# What moves the collisional energy loss per electron-ion pair?

**Question.** A nitrogen-like gas loses most of its electron energy to molecular vibration. How does the energy $E_c$ spent in collisions per electron-ion pair respond when the electron temperature, the gas density, the vibrational temperature or the vibrational cross-section is changed?

**The result under comment.** With $T_e$ in energy units,

$$E_c=E_{iz}+\sum_j\frac{K_j}{K_{iz}}E_j+\frac{3m}{M}\frac{K_{el}}{K_{iz}}T_e .$$

Here $m$ and $M$ are the electron and molecular masses, $K$ is a rate coefficient and $E_j$ is the energy lost in process $j$. The electrons are Maxwellian. The molecules are at rest and, until stated otherwise, in their vibrational ground state.

## Comments on the formula

**"per pair".** At electron density $n_e$ and gas density $n_g$, each loss rate per volume is $n_en_gK_jE_j$, and pairs appear at the rate $n_en_gK_{iz}$. Both densities cancel in the quotient.

**"$3m/M$".** To first order in $m/M$, an electron of energy $\varepsilon$ loses on average $(2m/M)\varepsilon$ per momentum-transfer collision. If $K_{el}$ does not depend on speed, the mean energy $\tfrac32T_e$ gives the factor 3. A speed-independent cross-section weights fast electrons more: the mean energy per collision is then $2T_e$, and the factor becomes 4. The first case is used below.

**"$K_j$".** With mean speed $\bar v=\sqrt{8T_e/\pi m}$, the Maxwellian average is

$$K=\frac{\bar v}{T_e^2}\int_0^\infty\sigma(\varepsilon)\,\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon .$$

The model has three inelastic channels:

- Ionization has $\sigma=\sigma_i(1-E_{iz}/\varepsilon)$ above threshold, so $K_{iz}=\sigma_i\bar v\,e^{-E_{iz}/T_e}$.
- Electronic excitation has the same form, with $\sigma_x$ and $E_x$.
- Vibrational excitation is a narrow resonance of area $S$ at energy $\varepsilon_r$, so $K_v=S\bar v\,(\varepsilon_r/T_e^2)\,e^{-\varepsilon_r/T_e}$. Each event costs one quantum $w<\varepsilon_r$.

Insertion gives

$$E_c=E_{iz}+\frac{\sigma_x}{\sigma_i}E_x\,e^{(E_{iz}-E_x)/T_e}+V+\frac{3m}{M}\frac{K_{el}T_e}{\sigma_i\bar v}\,e^{E_{iz}/T_e},$$

$$V=w\,\frac{S\varepsilon_r}{\sigma_iT_e^2}\,e^{(E_{iz}-\varepsilon_r)/T_e}.$$

**"rises exponentially at low $T_e$".** The exponent contains the energy an electron must have, not the energy it loses. For vibration this is $\varepsilon_r$, while $w$ enters as a linear factor. The elastic term has no threshold. Its ratio to $V$ varies as $T_e^{5/2}e^{\varepsilon_r/T_e}$, so it overtakes $V$ as $T_e\to0$.

**"a small multiple of $E_{iz}$ at high $T_e$".** In this model $V$ vanishes as $T_e\to\infty$, and the inelastic part tends to $E_{iz}+(\sigma_x/\sigma_i)E_x$. The elastic term grows as $\sqrt{T_e}$ and must be kept apart from this limit.

## Reference state

The molecular mass is 28 amu and $T_e=$ 1.5 eV. All other parameters are assumed:

- energies: $E_{iz}=$ 16 eV, $E_x=$ 8 eV, $w=$ 0.3 eV, $\varepsilon_r=$ 2 eV;
- cross-sections: $\sigma_i=$ 2 Å² and $\sigma_x=$ 2 Å²;
- resonance area: $S=\sigma_v\Delta$, with $\sigma_v=$ 10 Å² and $\Delta=$ 1 eV;
- elastic rate coefficient: $K_{el}=$ 10⁻¹³ m³/s.

The model then gives $E_c=$ 1.68 × 10⁴ eV, of which $V$ supplies 89.9 percent. The limiting inelastic loss at high $T_e$ is 1.50 $E_{iz}$.

## Change 1: warmer electrons

**Reasoning.** Ionization needs faster electrons than vibration does, so heating favours ionization and $E_c$ falls. The logarithmic slope is

$$\frac{d\ln V}{d\ln T_e}=-2-\frac{E_{iz}-\varepsilon_r}{T_e},$$

which is −11.3 here.

**Calculation.** Let $T_e$ rise to 1.65 eV. Linear extrapolation with this slope would make $V$ negative, so the full expression is needed. It multiplies $V$ by 0.354. The electronic term falls less steeply, and $E_c$ is multiplied by 0.380.

The plot below shows $E_c$ and its vibrational, electronic and ionization terms against $T_e$, with cold molecules and all other parameters at their reference values; the elastic term is included in $E_c$ but not drawn separately. At the reference temperature of 1.5 eV the total follows $V$ closely. With further heating $V$ drops below the electronic term and then below $E_{iz}$, and the fall of $E_c$ flattens.

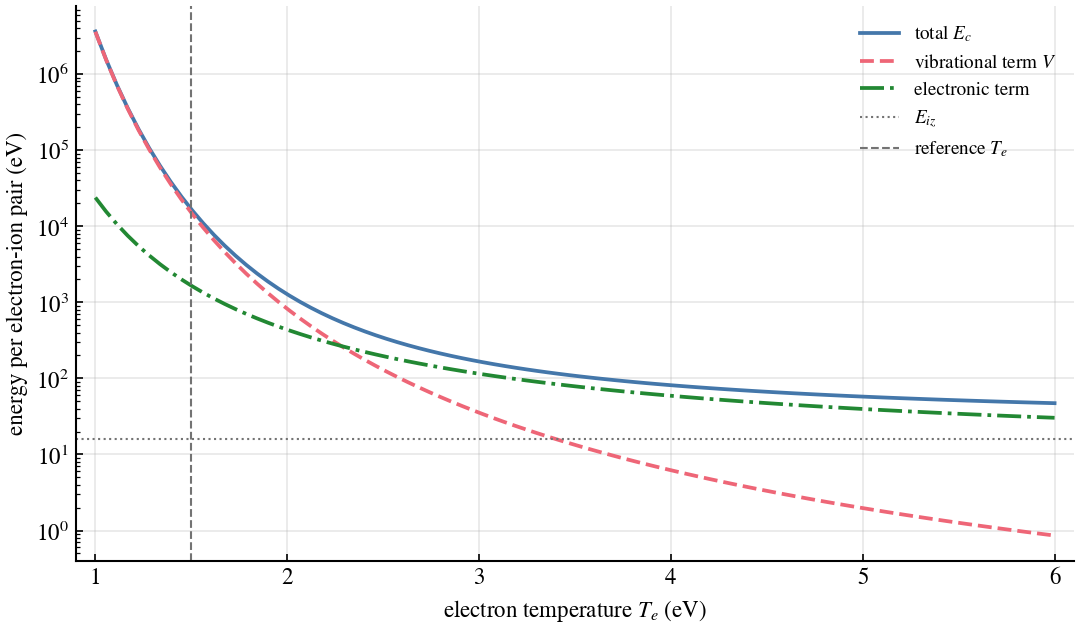

## Change 2: twice the gas density

**Reasoning at fixed $T_e$.** The densities cancel, so $E_c$ does not change.

**Reasoning with a free $T_e$.** Suppose that direct ionization balances wall loss of singly charged ions of mass $M$. They leave at the Bohm speed $\sqrt{T_e/M}$, and the effective length $d$ is fixed. Then $n_gK_{iz}d=\sqrt{T_e/M}$, or

$$e^{E_{iz}/T_e}=n_g\,d\,\sigma_i\sqrt{\frac{8M}{\pi m}} .$$

A denser gas needs a smaller $K_{iz}$. Hence $T_e$ falls and $E_c$ rises. Doubling $n_g$ adds $\ln2$ to $E_{iz}/T_e$, so with the new temperature $T_e'$

$$\frac{V'}{V}=2^{\,1-\varepsilon_r/E_{iz}}\left(\frac{T_e}{T_e'}\right)^2 .$$

**Calculation.** The new temperature is 1.41 eV. The term $V$ is multiplied by 2.08 and $E_c$ by 2.01. The density acts here through $T_e$, in agreement with the cancellation at fixed $T_e$.

## Change 3: vibrationally hot molecules

**Reasoning.** Excited molecules return quanta to the electrons, so the net loss falls. Take a harmonic ladder whose upward rate coefficients are $(n+1)K_v$ from level $n$. Detailed balance makes each downward coefficient $e^{w/T_e}$ times its upward partner. For Boltzmann populations at temperature $T_v$, summation over the levels replaces $V$ by $gV$, with

$$g=\frac{1-e^{w/T_e-w/T_v}}{1-e^{-w/T_v}} .$$

A cold ladder has $g=1$, and at $T_v=T_e$ the net loss is zero. Thus $E_c$ is a function of $T_e$ alone for a given gas if the vibrational populations are fixed.

**Calculation.** Keep $T_e$ at its reference value and set $T_v=$ 0.5 eV, with the ionization, electronic and elastic rate coefficients unchanged. Then $g=$ 0.731, and $E_c$ is multiplied by 0.758.

## Change 4: a different vibrational process

**A larger quantum.** At fixed $S$, $\varepsilon_r$ and $T_e$, in a cold ladder, $V$ is proportional to $w$. Doubling $w$ doubles $V$ and multiplies $E_c$ by 1.90.

**A lower resonance.** Now restore $w$ and move $\varepsilon_r$ down to 1 eV at fixed $S$. The exponential by itself predicts a rise by the factor 1.95. But $V$ is proportional to $\varepsilon_re^{-\varepsilon_r/T_e}$, which peaks at $\varepsilon_r=T_e$. Lowering $\varepsilon_r$ reduces the prefactor and raises the exponential, so the two influences oppose each other. The old and new positions lie on opposite sides of the peak, so $V$ first rises and then falls along the way, and the sign of the net change must be computed.

**Calculation.** The prefactor wins: $V$ is multiplied by 0.974 and $E_c$ by 0.977. The sign is opposite to the one read from the exponential.

## Responses side by side

| Change from the reference state | $E_c$ in eV | Direction |
|---|---:|---|
| none | 1.68 × 10⁴ | – |
| $T_e$ raised | 6380 | down |
| $n_g$ doubled, $T_e$ fixed | 1.68 × 10⁴ | none |
| $n_g$ doubled, $T_e$ from particle balance | 3.38 × 10⁴ | up |
| $T_v$ raised, $T_e$ fixed | 1.27 × 10⁴ | down |
| $w$ doubled | 3.19 × 10⁴ | up |
| $\varepsilon_r$ lowered, $S$ fixed | 1.64 × 10⁴ | down |